Superposition model: a spin 5/2 in a cage of six oxygens

Premises

We treat Fe³⁺ as a spin S = 5/2 in zero magnetic field. Spin operators are dimensionless, X = S(S + 1) = 35/4, and energies are in cm⁻¹. Time reversal removes odd ranks and a spin has no operators of rank above 2S, so ranks k = 2 and 4 remain, apart from a constant. For a spin component A define

O₂(A) = 3A² − X,
O₄(A) = 35A⁴ − (30X − 25)A² + 3X² − 6X.

The Stevens operators needed are O₂⁰ = O₂(Sz), O₄⁰ = O₄(Sz) and O₄⁴ = (S₊⁴ + S₋⁴)/2.

The model has three premises: ligand contributions add; each is axially symmetric about its bond; and its strength depends on the bond length as b̄ₖ(R) = b̄ₖ(R₀)(R₀/R)^tₖ, with tₖ > 0. For ligands at distances Rᵢ along unit vectors nᵢ,

H = Σᵢ [b̄₂(Rᵢ) O₂(nᵢ·S)/3 + b̄₄(Rᵢ) O₄(nᵢ·S)/60].   (1)

The cage in closed form

Place four equatorial oxygens at (±ρ, 0, 0) and (0, ±ρ, 0), two apical oxygens at (0, 0, ±h), and the ion at (0, 0, z) with |z| < h. The equatorial bonds have length r = √(ρ² + z²) and polar angle θ, with cos θ = −z/r.

Each apical bond supplies O₂⁰ and O₄⁰ directly. Over the four equatorial bonds the cross terms cancel, leaving Σ(n·S)² = 2 sin²θ (X − Sz²) + 4 cos²θ Sz². This identity, and multiplying out the 6 × 6 matrices for the fourth powers, give

Σ O₂(n·S) = 4P₂(cos θ) O₂⁰,
Σ O₄(n·S) = 4P₄(cos θ) O₄⁰ + (35/2) sin⁴θ O₄⁴,

where P₂(x) = (3x² − 1)/2 and P₄(x) = (35x⁴ − 30x² + 3)/8. Hence H = b₂⁰O₂⁰/3 + (b₄⁰O₄⁰ + b₄⁴O₄⁴)/60, with

D ≡ b₂⁰ = b̄₂(h − z) + b̄₂(h + z) + 4P₂(cos θ) b̄₂(r),
b₄⁰ = b̄₄(h − z) + b̄₄(h + z) + 4P₄(cos θ) b̄₄(r),
b₄⁴ = (35/2) sin⁴θ b̄₄(r).   (2)

For |m| = 5/2, 3/2, 1/2 the diagonal elements of O₂⁰/3 are 10/3, −2/3, −8/3, and those of O₄⁰/60 are 1, −3, 2. The operator O₄⁴/60 joins m = ±5/2 to ∓3/2 with element 1/√5. The matrix therefore splits into the two states m = ±1/2 and two equal 2 × 2 blocks, giving three Kramers doublets:

E₀ = −8D/3 + 2b₄⁰,
E± = 4D/3 − b₄⁰ ± √[4(D + b₄⁰)² + (b₄⁴)²/5].   (3)

Comparison with the general statement

By the addition theorem for spherical harmonics, a bond with polar angles θ, φ gives Oₖ(n·S) = Σ_q Kₖ^q(θ, φ) Oₖ^q, summed over the Stevens operators of rank k. Inserting this in (1) yields, for any arrangement,

bₖ^q = Σᵢ b̄ₖ(R₀)(R₀/Rᵢ)^tₖ Kₖ^q(θᵢ, φᵢ),   (4)

with Kₖ⁰ = Pₖ(cos θ) and K₄⁴ = (35/8) sin⁴θ cos 4φ. In our cage the apical bonds have Pₖ = 1 and K₄⁴ = 0, and the equatorial bonds have cos 4φ = 1, so (4) reproduces (2). Three special cases follow, with b̄ₖ taken at R₀.

• Regular octahedron, bonds R₀: D = 0, b₄⁰ = (2 + 4·3/8)b̄₄ = (7/2)b̄₄ and b₄⁴ = 5b₄⁰. The levels (3) become a quartet at 7b̄₄ and a doublet at −14b̄₄.

• Cube, eight bonds R₀ with cos²θ = 1/3 and cos 4φ = −1: equation (4) gives D = 0, b₄⁰ = −(28/9)b̄₄ and again b₄⁴ = 5b₄⁰. The quartet and doublet exchange order.

• Octahedron with both axial bonds stretched by δR: with ε = δR/R₀,

D = 2b̄₂[(1 + ε)^(−t₂) − 1] = −2t₂b̄₂ε [1 − (t₂ + 1)ε/2 + …].   (5)

Thus D = −2t₂b̄₂ δR/R₀ holds to first order in the stretch.

Cages with the dimensions of PbTiO₃ and BaTiO₃

We assume that Fe³⁺ replaces Ti in an unrelaxed cage with ρ = a/2 and h = c/2, all six oxygens present and the equatorial plane midway between the apical oxygens. The compiled lattice constants (Wikipedia, 300 K) are a = 3.904 Å, c = 4.152 Å for PbTiO₃ and a = 3.994 Å, c = 4.034 Å for BaTiO₃.

The assumed parameters are R₀ = 2.0 Å, b̄₂(R₀) = −0.6 cm⁻¹, t₂ = 8, b̄₄(R₀) = 0.003 cm⁻¹ and t₄ = 12, so the results belong to the model. For the first-order value we move the reference distance to ρ, which gives D ≈ −2t₂b̄₂(ρ)(c/a − 1).

Centred ion (z = 0), in cm⁻¹ | PbTiO₃ cage | BaTiO₃ cage
D from (2) | 0.567 | 0.0931
D to first order | 0.741 | 0.0973
b₄⁰ | 0.00986 | 0.0100
b₄⁴ | 0.0703 | 0.0535
E₋ − E₀ | 1.08 | 0.135
E₊ − E₋ | 2.31 | 0.415

The first-order value is too large by 31% and 4.6% respectively, in the direction set by the second term of (5).

Position of the ion

Expanding (2) in z gives

D = 2[b̄₂(h) − b̄₂(ρ)] + [t₂(t₂ + 1)b̄₂(h)/h² + (t₂ + 6)b̄₂(ρ)/ρ²] z² + O(z⁴).   (6)

For c > a the two terms have opposite signs, so displacement opposes elongation. The full expression (2) vanishes at |z| = 0.228 Å in the PbTiO₃ cage and 0.0873 Å in the BaTiO₃ cage; the two terms of (6) give 0.237 Å and 0.0879 Å. These positions depend on t₂ but not on b̄₂(R₀).

The axial parameter D is plotted against |z| for both cages, from the full expression (2) and from the two terms of (6), with R₀ = 2.0 Å, b̄₂(R₀) = −0.6 cm⁻¹ and t₂ = 8 held fixed. It falls from its value for the centred ion and changes sign, at a larger displacement in the more elongated PbTiO₃ cage. The parabolas of (6) follow the full curves near the centre and lie increasingly above them as |z| grows.

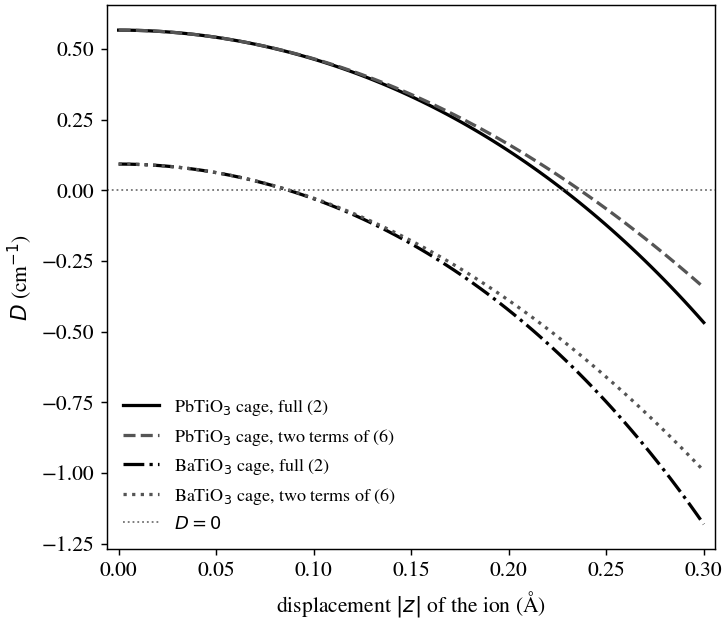

In D/b̄₂(R₀) the apical pair is even and convex in z. The derivative of the equatorial term with respect to z² has the sign of (3 + t₂/2)ρ² − t₂z². For |z| < h and z² < (1/2 + 3/t₂)ρ², D is therefore monotonic in |z|, and a value of D fixes the distance from the centre. A made-up reading D = 0.3 cm⁻¹ in the PbTiO₃ cage gives |z| = 0.160 Å. All three parameters in (2) are even in z, so the zero-field levels leave the direction of the displacement undetermined.